Dear colleague,

By a ΔSCF excitation energy I mean the self-consistent energy of an excited determinant minus that of the ground state. You can estimate the energy of an open-shell singlet from two such energies, one for each of the determinants $M=|a\bar b|$ and $T=|ab|$.

A bar marks spin down. Each determinant is normalised and includes a doubly occupied core, which I do not write. The orbitals are real, the nuclei are fixed, and spin is in units of $\hbar$. The Hamiltonian $\hat H$ is independent of spin, and energies are measured from the ground state. Except in Problem 3, the energy of a determinant is its expectation value of $\hat H$. With $v=e^2/(4\pi\varepsilon_0|\mathbf r-\mathbf r'|)$, the Coulomb and exchange integrals are

$$J_{ab}=\iint a(\mathbf r)^2\,v\,b(\mathbf r')^2\,d^3r\,d^3r',\qquad K_{ab}=\iint a(\mathbf r)b(\mathbf r)\,v\,a(\mathbf r')b(\mathbf r')\,d^3r\,d^3r'.$$

### Problem 1. The spin of the mixed determinant

For orthonormal $a$ and $b$, resolve $M$ into eigenstates of $\hat S^2$.

**Solution.** Use $\hat S^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1)$, to which the closed core contributes nothing. Let $M'=|\bar a b|$. Both $M$ and $M'$ have $S_z=0$, the operator $\hat S_+$ turns either into $T$, and $\hat S_-T=M+M'$. Hence

$$\hat S^2M=\hat S^2M'=M+M'.$$

The combination $\Psi_S=(M-M')/\sqrt2$ has eigenvalue 0 and is a singlet. The combination $\Psi_T=(M+M')/\sqrt2$ has eigenvalue 2 and is the $S_z=0$ partner of the triplet $T$. Therefore

$$M=\frac{\Psi_S+\Psi_T}{\sqrt2},\qquad \langle\hat S^2\rangle_M=1. \tag{1}$$

The determinant you get by promoting one electron without turning its spin is an equal mixture of singlet and triplet.

### Problem 2. The singlet energy for common orbitals

Build $M$ and $T$ from the same orbitals. Find the singlet energy $E_S$ and the singlet–triplet gap.

**Solution.** Since $\hat H$ commutes with the total spin, it has no matrix element between $\Psi_S$ and $\Psi_T$, and $\Psi_T$ has the same energy as $T$. Equation (1) then gives $E_M=(E_S+E_T)/2$, or

$$E_S=2E_M-E_T. \tag{2}$$

By the Slater–Condon rules, each pair of electrons contributes a Coulomb integral, and each pair of parallel spin also contributes minus an exchange integral. The one-electron terms and all terms involving the core are the same in $M$ and $T$; call their sum $E_c$. Then $E_M=E_c+J_{ab}$ and $E_T=E_c+J_{ab}-K_{ab}$, so

$$E_S=E_M+K_{ab},\qquad E_T=E_M-K_{ab},\qquad E_S-E_T=2K_{ab}. \tag{3}$$

The integral $K_{ab}$ is twice the electrostatic self-energy of the charge density $e\,a(\mathbf r)b(\mathbf r)$ and cannot be negative. If you read $E_M$ as the singlet energy, you place the singlet too low by $K_{ab}$ and halve the gap.

### Problem 3. The Kohn–Sham version

Let $E_M$ and $E_T$ now be Kohn–Sham energies, and adopt (2) as the definition of the singlet energy. What is the gap for common orbitals, and what is minimised to optimise the singlet?

**Solution.** Let $\rho_c$ be the core density per spin. The spin densities $(\rho_\uparrow,\rho_\downarrow)$ are $(\rho_c+a^2,\ \rho_c+b^2)$ for $M$ and $(\rho_c+a^2+b^2,\ \rho_c)$ for $T$. The total density and the orbital kinetic energy are the same in both. The kinetic, external and Hartree terms thus cancel in the difference, leaving the exchange-correlation terms:

$$E_S-E_T=2\left(E_{xc}^M-E_{xc}^T\right). \tag{4}$$

With Fock exchange and no correlation, $T$ has the additional term $-K_{ab}$, and (4) reduces to (3). With another functional the gap is (4), and the bracket takes the place of $K_{ab}$.

The restricted open-shell Kohn–Sham (ROKS) method is defined by minimising the singlet energy (2) over one orthonormal set of orbitals $\{\phi\}$, shared by both determinants:

$$E_{\rm ROKS}=\min_{\{\phi\}}\left(2E_M[\phi]-E_T[\phi]\right). \tag{5}$$

### Problem 4. Separately relaxed orbitals

Optimise $M$ and $T$ separately, allowing different orbitals for the two spins. Assume that every component of total spin $j$, in either determinant, has the energy $E_S+\lambda j(j+1)$ with the same constants $E_S$ and $\lambda$. Find $E_S$.

**Solution.** Neither $\hat H$ nor $\hat S^2$ couples different values of $j$, so both expectation values are averages over the components with the same weights. This gives

$$E_M=E_S+\lambda\langle\hat S^2\rangle_M,\qquad E_T=E_S+\lambda\langle\hat S^2\rangle_T.$$

Multiply the first equation by $\langle\hat S^2\rangle_T$ and the second by $\langle\hat S^2\rangle_M$, and subtract. If the two spin values differ,

$$E_S=\frac{\langle\hat S^2\rangle_T\,E_M-\langle\hat S^2\rangle_M\,E_T}{\langle\hat S^2\rangle_T-\langle\hat S^2\rangle_M}. \tag{6}$$

For $\langle\hat S^2\rangle_M=1$ and $\langle\hat S^2\rangle_T=2$ this has the form of (2). When you insert Kohn–Sham energies in (6), the linear relation between energy and $\langle\hat S^2\rangle$ is itself the premise.

### Problem 5. Testing the premise

Let $T$ be a pure triplet. Let $M$ consist of a singlet of energy $E_S$ and a triplet of energy $E_T'$, with weights $1-w$ and $w<1$. Call the right side of (6) $\tilde E_S$.

(a) Find $\tilde E_S-E_S$.

(b) Treat the case in which $b$ is replaced in $M$ by $b'=sa+\sqrt{1-s^2}\,b$, with overlap $0\le s<1$, while $T$ and the core stay unchanged.

**Solution.** (a) Here $\langle\hat S^2\rangle_M=2w$ and $\langle\hat S^2\rangle_T=2$, so $\tilde E_S=(E_M-wE_T)/(1-w)$. Inserting $E_M=(1-w)E_S+wE_T'$ yields

$$\tilde E_S-E_S=\frac{w}{1-w}\left(E_T'-E_T\right). \tag{7}$$

If relaxation has brought $T$ below the triplet contained in $M$, formula (6) overestimates the energy of the singlet contained in $M$.

(b) The product $a(1)b'(2)$ has a symmetric and an antisymmetric part, with squared norms $(1+s^2)/2$ and $(1-s^2)/2$. These belong to the singlet and the triplet respectively, so $\langle\hat S^2\rangle_M=1-s^2$. The antisymmetric part is proportional to $a(1)b(2)-b(1)a(2)$, which makes $E_T'=E_T$. The error (7) vanishes, and the singlet component has the energy

$$E_S=\frac{2E_M-(1-s^2)E_T}{1+s^2}.$$

### Problem 6. The exchange integral of a carbonyl group

I represent the $n\to\pi^*$ states of acetone by a model carbonyl group along $z$. Its parameters are assumed, so the numbers below belong to the model and not to the molecule.

Four electrons outside a fixed core occupy three orthonormal orbitals: the oxygen lone pair $n$, of $2p_y$ form, and the $2p_x$ orbitals $\chi_O$ and $\chi_C$ on oxygen and carbon. The Hamiltonian is symmetric under $y\to-y$, and the orbitals keep their parity. Define

$$\pi=\sin\theta\,\chi_C+\cos\theta\,\chi_O,\qquad \pi^*=\cos\theta\,\chi_C-\sin\theta\,\chi_O.$$

The ground configuration is $n^2\pi^2$. In the excited one, $a=n$, $b=\pi^*$, and the pair $\pi^2$ joins the core. Set the product $n\chi_C$ to zero in the exchange integral. Give both oxygen orbitals the radial function $R\propto re^{-\zeta r}$, with $r$ in bohr and an assumed $\zeta$ = 2. Find $K_{ab}$.

**Solution.** The overlap density is $-\sin\theta\,n\chi_O$, so $K_{ab}=K_O\sin^2\theta$, where $K_O$ is the exchange integral between the two oxygen orbitals.

The product $n\chi_O=R^2\,(3/4\pi)\,xy/r^2$ has angular momentum 2, and the square of its angular factor integrates to $3/(20\pi)$. The multipole expansion of $v$ supplies a factor $4\pi/5$. Thus $K_O=\tfrac{3}{25}F^{(2)}$, where $F^{(2)}$ in hartrees is the average of $r_<^2/r_>^3$ over the two radial distributions, $r_<$ and $r_>$ being the smaller and the larger radius.

In the variable $u=2\zeta r$ each distribution is $u^4e^{-u}du/4!$. With $E_h$ the hartree, and a factor 2 for the two orderings of the radii,

$$\frac{F^{(2)}}{E_h}=\frac{4\zeta}{(4!)^2}\int_0^\infty du\,u^6e^{-u}\int_u^\infty du'\,u'e^{-u'}=\frac{4\zeta}{(4!)^2}\left(\frac{6!}{2^7}+\frac{7!}{2^8}\right)=\frac{45\,\zeta}{256}.$$

It follows that $K_O$ = 1.15 eV.

### Problem 7. The $n\to\pi^*$ singlet and triplet of the acetone model

Find the relaxed energies of $M$ and $T$. Compare the singlet energies from common orbitals, from (6) and from ROKS with Fock exchange and no correlation.

**Solution.** With one electron in $n$, both determinants are odd under $y\to-y$. They stay orthogonal to the even ground state for every $\theta$.

In $M$ the spin-down electrons fill the space of $\chi_C$ and $\chi_O$, whatever $\theta$ is. The angle therefore enters through the single spin-up $\pi$ electron, which moves under a fixed operator $f$ that includes the Coulomb and exchange fields of the others. Write $f_{CC}-f_{OO}=\Delta$ and $f_{CO}=-t$. Then $\langle\pi|f|\pi\rangle=f_{OO}+\Delta\sin^2\theta-t\sin2\theta$. Collecting the constant terms in $C$ and using (3), we have

$$\mathcal E_\sigma(\theta)=C+D_\sigma\sin^2\theta-t\sin2\theta,\qquad D_\sigma=\Delta+\sigma K_O,$$

with $\sigma=-1,0,+1$ for the triplet, the mixed determinant and the singlet. Since $\sin^2\theta=(1-\cos2\theta)/2$, the minimum and its position are

$$\mathcal E_\sigma^{\min}=C+\frac{D_\sigma}{2}-\sqrt{\frac{D_\sigma^2}{4}+t^2},\qquad \sin^2\theta_\sigma=\frac12\left(1-\frac{D_\sigma}{\sqrt{D_\sigma^2+4t^2}}\right).$$

Because $2\mathcal E_0-\mathcal E_{-1}=\mathcal E_{+1}$, the ROKS energy (5) is $\mathcal E_{+1}^{\min}$.

I assume $\Delta$ = 3 eV, $t$ = 2.5 eV and $C$ = 5.5 eV. The oxygen weight $\sin^2\theta_\sigma$ of $\pi^*$ is then 0.326 in the triplet, 0.243 in $M$ and 0.181 in the singlet. At the orbitals of $M$, $K_{ab}$ = 0.279 eV.

In either determinant one spin fills the whole $\pi$ space, so the $\pi$ electron of the other spin has a partner in the same orbital. Relaxation therefore leaves $\langle\hat S^2\rangle_M=1$ and $\langle\hat S^2\rangle_T=2$, and (6) gives $\tilde E_S=2\mathcal E_0^{\min}-\mathcal E_{-1}^{\min}$.

| Procedure | Triplet (eV) | Singlet (eV) | Gap (eV) |
|---|---|---|---|
| Relaxed $M$ read as the singlet, relaxed $T$ | 3.760 | 4.085 | 0.325 |
| Equation (2), orbitals of $M$ throughout | 3.806 | 4.363 | 0.557 |
| Equation (6), $M$ and $T$ relaxed separately | 3.760 | 4.409 | 0.649 |
| ROKS singlet, relaxed $T$ | 3.760 | 4.326 | 0.566 |

The singlet in the third row exceeds that in the second by 0.046 eV. This is (7) with $w=1/2$: the excess equals the relaxation energy of the triplet. Finding spin values of 1 and 2 thus does not assure you that the premise of (6) holds. Optimising the singlet itself lowers the second-row value by 0.038 eV and gives the last row.

Relaxing each state means finding the minimum of its own $\mathcal E_\sigma(\theta)$, and the three curves, drawn for $\Delta$ = 3 eV, $t$ = 2.5 eV, $C$ = 5.5 eV and $K_O$ = 1.15 eV, have their minima at different angles. At any one angle $M$ lies midway between singlet and triplet, and you read the second row of the table along the vertical line through its minimum. Equation (6) instead combines the minima of $M$ and $T$, which belong to different angles, and gives the horizontal line, above both the second-row singlet and the ROKS energy at the bottom of the singlet curve.

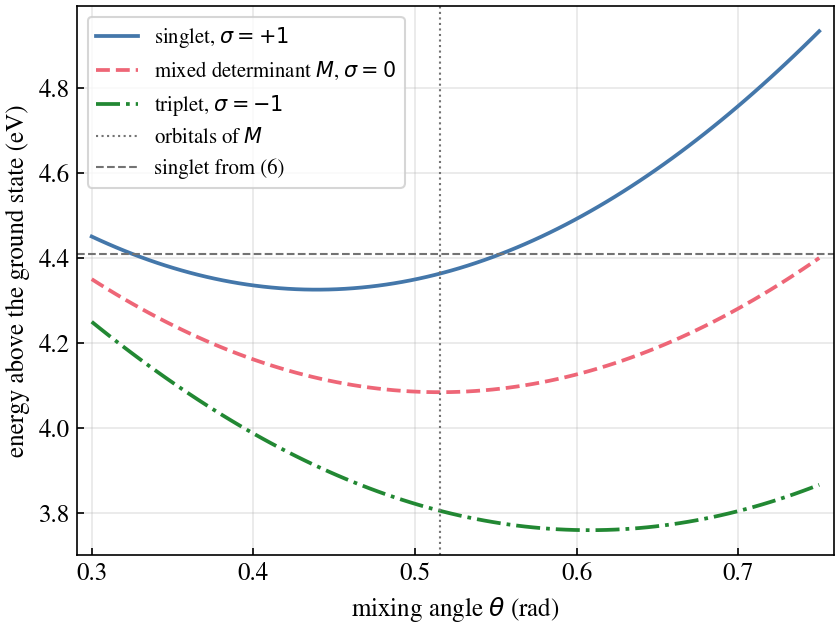

Measured against this variational singlet of the model, your unpurified ΔSCF energy would be too low by 0.241 eV, and the energy purified by (6) too high by 0.083 eV.